\section{Lamp pulse for a flat-top surface temperature}

A wafer surface is heated to a peak temperature by a constant absorbed flux and must then stay at that temperature for a set time. The flux has to fall during the hold, because the heated layer below the surface grows thicker and its temperature gradient weakens. This page derives the required flux as a function of time, checks it by computing the temperature it produces, and applies it to a model silicon carbide wafer.

\subsection{Premises and conventions}

\begin{enumerate}
\item The wafer fills the half-space $x>0$, with its surface at $x=0$. Heat flows along $x$. A later section bounds the effect of a finite thickness.
\item The thermal conductivity $k$ and the heat capacity per volume $C$ are constants. The diffusivity is $D=k/C$ and the effusivity is $b=\sqrt{kC}$.
\item At $t=0$ the temperature is uniform. The symbol $\theta(x,t)$ denotes the rise above this initial temperature, and $\theta_s(t)=\theta(0,t)$ is the rise at the surface.
\item The lamp light is absorbed at the surface plane. The symbol $q(t)$ denotes the net flux entering the solid, which is the absorbed lamp flux minus any heat lost from the surface.
\item During the rise, $0<t<t_p$, the net flux has the constant value $q_0$. For $t>t_p$ the surface is to keep the rise $\theta_p=\theta_s(t_p)$.
\end{enumerate}

Time is counted from the start of the rise throughout, so the hold begins at $t=t_p$.

\subsection{Surface temperature and surface flux}

The premises give the heat equation with a flux condition at the surface:
\begin{equation}
C\,\frac{\partial\theta}{\partial t}=k\,\frac{\partial^2\theta}{\partial x^2},\qquad
-k\,\frac{\partial\theta}{\partial x}\Big|_{x=0}=q(t),\qquad
\theta(x,0)=0 .
\label{eq:heat}
\end{equation}
We take the Laplace transform in time, $\hat f(p)=\int_0^\infty e^{-pt}f(t)\,dt$ with $p>0$. Since $\theta$ vanishes at $t=0$, the time derivative becomes a factor $p$, and the heat equation turns into $p\,\hat\theta=D\,\hat\theta''$. Its solution that stays bounded for large $x$ is $A\,e^{-x\sqrt{p/D}}$. The flux condition requires $kA\sqrt{p/D}=\hat q$. With $k/\sqrt D=\sqrt{kC}=b$ this gives
\begin{equation}
\hat\theta(x,p)=\frac{\hat q(p)}{b\sqrt p}\,e^{-x\sqrt{p/D}},\qquad
\hat\theta_s(p)=\frac{\hat q(p)}{b\sqrt p}.
\label{eq:laplace}
\end{equation}

The function $1/\sqrt{\pi t}$ has the transform $1/\sqrt p$, and a product of transforms belongs to a convolution. The surface temperature therefore follows from the flux by
\begin{equation}
\theta_s(t)=\frac{1}{b\sqrt\pi}\int_0^t\frac{q(s)}{\sqrt{t-s}}\,ds .
\label{eq:forward}
\end{equation}

For the hold we need the opposite direction, from temperature to flux. Solving the second part of \eqref{eq:laplace} for the flux gives
\begin{equation}
\hat q=b\sqrt p\,\hat\theta_s=b\,\frac{1}{\sqrt p}\,\bigl(p\,\hat\theta_s\bigr).
\end{equation}
If $\theta_s$ is continuous, starts from zero and has a derivative that is integrable over finite times, then $p\,\hat\theta_s$ is the transform of $\theta_s'$. The product is again a convolution:
\begin{equation}
q(t)=\frac{b}{\sqrt\pi}\int_0^t\frac{\theta_s'(s)}{\sqrt{t-s}}\,ds .
\label{eq:inverse}
\end{equation}
The flux at one instant thus depends on all earlier changes of the surface temperature. A period of constant temperature adds nothing to the integral, but the changes before it still count.

\subsection{The rise}

With $q=q_0$, equation \eqref{eq:forward} contains the integral $\int_0^t(t-s)^{-1/2}ds=2\sqrt t$. Hence
\begin{equation}
\theta_s(t)=\frac{2q_0}{b}\sqrt{\frac{t}{\pi}}\quad(0\le t\le t_p),\qquad
\theta_p=\frac{2q_0}{b}\sqrt{\frac{t_p}{\pi}} .
\label{eq:rise}
\end{equation}
Read backwards, the second relation gives the flux needed for a chosen peak and rise time:
\begin{equation}
q_0=\frac{b\,\theta_p}{2}\sqrt{\frac{\pi}{t_p}} .
\label{eq:q0}
\end{equation}

\subsection{The hold}

The wanted surface temperature has the derivative
\begin{equation}
\theta_s'(s)=
\begin{cases}
\dfrac{q_0}{b\sqrt{\pi s}}, & 0<s<t_p,\\
0, & s>t_p .
\end{cases}
\end{equation}
The temperature is continuous at $t_p$, and the singularity of its derivative at $s=0$ is integrable, so the conditions for \eqref{eq:inverse} are met. For $t>t_p$ the integral stops contributing at $s=t_p$:
\begin{equation}
q(t)=\frac{q_0}{\pi}\int_0^{t_p}\frac{ds}{\sqrt{s\,(t-s)}} .
\end{equation}
Substitute $s=t\sin^2\varphi$. Then $ds=2t\sin\varphi\cos\varphi\,d\varphi$ and $\sqrt{s(t-s)}=t\sin\varphi\cos\varphi$, so the integrand becomes $2\,d\varphi$. The upper limit is $\varphi=\arcsin\sqrt{t_p/t}$. The result is
\begin{equation}
\boxed{\,q(t)=\frac{2q_0}{\pi}\arcsin\sqrt{\frac{t_p}{t}}\qquad(t>t_p)\,}
\label{eq:main}
\end{equation}

The ratio $q/q_0$ depends on $t/t_p$ alone. Conductivity, heat capacity and peak temperature set the height of the pulse through \eqref{eq:q0}, but leave its shape unchanged.

\subsection{Check: the pulse does hold the temperature}

We now insert the complete pulse into \eqref{eq:forward} for $t>t_p$. At $t=t_p$ the arcsine equals $\pi/2$, so \eqref{eq:main} joins the constant $q_0$ without a jump. Integration by parts then gives
\begin{equation}
\theta_s(t)=\frac{2}{b\sqrt\pi}\left[q_0\sqrt t+\int_{t_p}^{t}q'(s)\sqrt{t-s}\,ds\right],
\qquad
q'(s)=-\frac{q_0}{\pi}\,\frac{\sqrt{t_p}}{s\sqrt{s-t_p}} .
\label{eq:parts}
\end{equation}
The integral that remains is
\begin{equation}
J=\int_{t_p}^{t}\frac{\sqrt{t-s}}{s\sqrt{s-t_p}}\,ds
=\int_{t_p}^{t}\left(\frac{t}{s}-1\right)\frac{ds}{\sqrt{(t-s)(s-t_p)}} .
\end{equation}
Put $s=t_p\cos^2\varphi+t\sin^2\varphi$, with $\varphi$ running from $0$ to $\pi/2$. The factor $ds/\sqrt{(t-s)(s-t_p)}$ becomes $2\,d\varphi$. The term with $-1$ gives $-\pi$. In the other term, set $u=\tan\varphi$:
\begin{equation}
2t\int_0^{\pi/2}\frac{d\varphi}{t_p\cos^2\varphi+t\sin^2\varphi}
=2t\int_0^\infty\frac{du}{t_p+t\,u^2}
=\pi\sqrt{\frac{t}{t_p}} .
\end{equation}
Thus $J=\pi\bigl(\sqrt{t/t_p}-1\bigr)$. The bracket in \eqref{eq:parts} is
\begin{equation}
q_0\sqrt t-\frac{q_0\sqrt{t_p}}{\pi}\,J=q_0\sqrt t-q_0\bigl(\sqrt t-\sqrt{t_p}\bigr)=q_0\sqrt{t_p},
\end{equation}
and the surface rise equals $\theta_p$ at every time during the hold.

\subsection{Reading the pulse shape}

\paragraph{Start of the hold.} The identity $\arcsin\sqrt{t_p/t}=\pi/2-\arctan\sqrt{t/t_p-1}$ turns the result into
\begin{equation}
q(t)=q_0\left[1-\frac{2}{\pi}\arctan\sqrt{\frac{t-t_p}{t_p}}\,\right].
\end{equation}
Just after $t_p$ the flux drops by $(2q_0/\pi)\sqrt{(t-t_p)/t_p}$ to leading order. The flux is continuous, but its slope tends to minus infinity as $t$ approaches $t_p$ from above. This is the answer to the finite slope with which the temperature arrives at the plateau and which must vanish at once.

\paragraph{Half flux.} The flux equals $q_0/2$ when the arcsine equals $\pi/4$, that is at $t=2t_p$. A hold as long as the rise therefore ends at half the initial flux.

\paragraph{Late times.} The series $\arcsin z=z+z^3/6+\dots$ gives
\begin{equation}
q(t)=\frac{2q_0}{\pi}\sqrt{\frac{t_p}{t}}\left(1+\frac{t_p}{6t}+\dots\right)
\;\longrightarrow\;\frac{2q_0}{\pi}\sqrt{\frac{t_p}{t}} .
\label{eq:late}
\end{equation}
By \eqref{eq:q0} the limiting form equals $b\theta_p/\sqrt{\pi t}$. This is the flux for a surface that jumps to $\theta_p$ at $t=0$ and stays there. The details of the rise have dropped out.

The elapsed hold time, in units of the rise time $t_p$, runs along a logarithmic axis, and the required flux is plotted beside its late-time form, both divided by $q_0$. The required flux starts near $q_0$ and has fallen to half of it when the hold has lasted as long as the rise. The late-time form starts too low, near 0.637 $q_0$, and the two curves merge as the hold goes on.

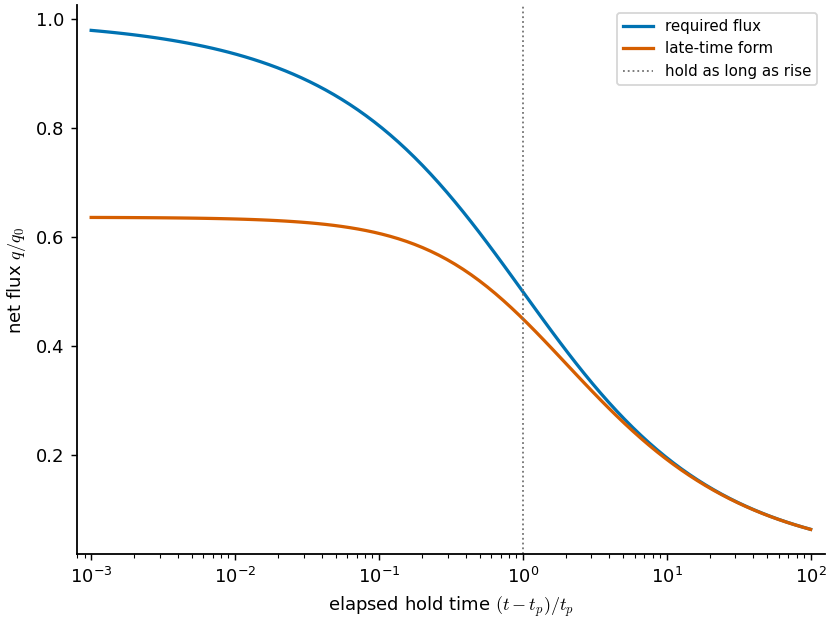

The same limit follows for any rise that never decreases and reaches $\theta_p$ at $t_p$. In \eqref{eq:inverse} the factor $1/\sqrt{t-s}$ lies between $1/\sqrt t$ and $1/\sqrt{t-t_p}$ for $0<s<t_p$, and $\theta_s'$ integrates to $\theta_p$. Hence
\begin{equation}
\frac{b\,\theta_p}{\sqrt{\pi t}}\le q(t)\le\frac{b\,\theta_p}{\sqrt{\pi(t-t_p)}}\qquad(t>t_p),
\end{equation}
and the ratio of the two bounds tends to one.

\paragraph{Energy.} The absorbed net energy per area up to a time $t>t_p$ is the rise part $q_0t_p$ plus the integral of \eqref{eq:main}. Integration by parts gives
\begin{equation}
\int_{t_p}^{t}\arcsin\sqrt{\frac{t_p}{s}}\,ds
=t\arcsin\sqrt{\frac{t_p}{t}}+\sqrt{t_p(t-t_p)}-\frac{\pi t_p}{2}.
\end{equation}
After multiplication by $2q_0/\pi$ the last term cancels the rise part, so the total is
\begin{equation}
E(t)=\frac{2q_0}{\pi}\left[t\arcsin\sqrt{\frac{t_p}{t}}+\sqrt{t_p(t-t_p)}\,\right].
\label{eq:energy}
\end{equation}

\subsection{Temperature across the implanted layer}

The plateau is imposed at $x=0$, while the dopants lie at a small depth. The flux inside the solid, $f=-k\,\partial\theta/\partial x$, has the transform $\hat q\,e^{-x\sqrt{p/D}}$ by \eqref{eq:laplace}. The exponential is the transform of
\begin{equation}
h(x,u)=\frac{x}{2\sqrt{\pi D}\,u^{3/2}}\,e^{-x^2/(4Du)} ,
\end{equation}
which is positive. Its integral over all $u>0$ is the value of the transform at $p=0$, which is one. So $f(x,t)=\int_0^tq(s)\,h(x,t-s)\,ds$ is an average of earlier surface fluxes with a total weight of at most one. Since $0\le q\le q_0$, it follows that $0\le f\le q_0$. Integrating the gradient from the surface to depth $x$ gives
\begin{equation}
0\le\theta_s(t)-\theta(x,t)\le\frac{q_0\,x}{k} .
\label{eq:depth}
\end{equation}

\subsection{How thick is thick enough}

Let the wafer have thickness $L$ and an insulated back face, and apply the same pulse. The slab can be replaced by an infinite solid with plane sources of strength $2q(t)$ at $x=2nL$, for all integers $n$. Each source sends half its heat to either side, and the symmetry about $x=L$ makes the flux vanish there. Adding the contributions at $x=0$ gives
\begin{equation}
\theta_s^{\rm slab}(t)=\frac{1}{b\sqrt\pi}\int_0^t\frac{q(s)}{\sqrt{t-s}}
\left[1+2\sum_{n=1}^{\infty}e^{-n^2L^2/[D(t-s)]}\right]ds .
\end{equation}
The sum grows with $t-s$, so it is largest at $s=0$. Write $\xi=L^2/(Dt)$. Because $n^2\ge n$, the sum at $s=0$ is at most the geometric series $\sum_n e^{-n\xi}=1/(e^{\xi}-1)$. The slab surface is therefore hotter than the plateau by
\begin{equation}
0\le\theta_s^{\rm slab}(t)-\theta_p\le\frac{2\,\theta_p}{e^{\xi}-1},\qquad \xi=\frac{L^2}{Dt}\qquad(t\ge t_p).
\label{eq:slab}
\end{equation}

\subsection{Illustration: a model silicon carbide wafer}

The surface is to be held at 1650 $^\circ$C for 3 ms after a rise of 2 ms. The wafer starts at a uniform 650 $^\circ$C, so $\theta_p=$ 1000 K. The thermal constants are assumed: $k=$ 60 W\,m$^{-1}$\,K$^{-1}$ and $C=$ 4 J\,cm$^{-3}$\,K$^{-1}$. The thickness is an assumed 1 mm. All results below belong to this model.

The effusivity is $b=$ 15492 W\,s$^{1/2}$\,m$^{-2}$\,K$^{-1}$. Equation \eqref{eq:q0} then gives a net flux during the rise of
\begin{center}
$q_0=$ 30.7 kW\,cm$^{-2}$.
\end{center}
The hold ends at $t=$ 5.0 ms. The table lists the programme from \eqref{eq:main} beside the late-time form \eqref{eq:late}.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (ms) & $q/q_0$ & $q$ (kW\,cm$^{-2}$) & late-time form (kW\,cm$^{-2}$)\\
\hline
2.0 & 1 & 30.7 & 19.5\\
2.1 & 0.860 & 26.4 & 19.1\\
2.5 & 0.705 & 21.6 & 17.5\\
3.0 & 0.608 & 18.7 & 16.0\\
4.0 & 0.500 & 15.3 & 13.8\\
5.0 & 0.436 & 13.4 & 12.4\\
\hline
\end{tabular}
\end{center}

The late-time form lies below the required flux in every row, as it must, because $\arcsin z>z$ for $0<z\le1$. If the flux stayed at $q_0$ instead, the square-root law \eqref{eq:rise} would continue and bring the model surface to 2231 $^\circ$C at the end of the hold.

The net energy is 61.4 J\,cm$^{-2}$ for the rise and, by \eqref{eq:energy}, 115 J\,cm$^{-2}$ for rise and hold together.

Three bounds complete the calculation.
\begin{itemize}
\item \emph{Depth.} For an implanted layer with an assumed depth of 500 nm, \eqref{eq:depth} limits the temperature difference between the surface and the bottom of the layer to 2.56 K.
\item \emph{Thickness.} At the end of the hold $\xi=$ 13.3. With an insulated back face, \eqref{eq:slab} limits the excess of the surface temperature to 0.0032 K.
\item \emph{Radiation.} A grey surface with emissivity at most one loses at most $\sigma T^4$, where $T$ is the absolute temperature in kelvin (the Celsius value plus 273.15) and $\sigma$ the Stefan--Boltzmann constant. At the hold temperature this is 0.078 kW\,cm$^{-2}$, or 0.58\,\% of the net flux at the end of the hold. The absorbed lamp flux must exceed $q(t)$ by the actual loss, which is constant during the hold if the surroundings stay at a constant temperature.
\end{itemize}

For this schedule the absorbed net flux is thus constant for 2 ms and then falls along the arcsine curve to 0.436 of its initial value at the end of the hold.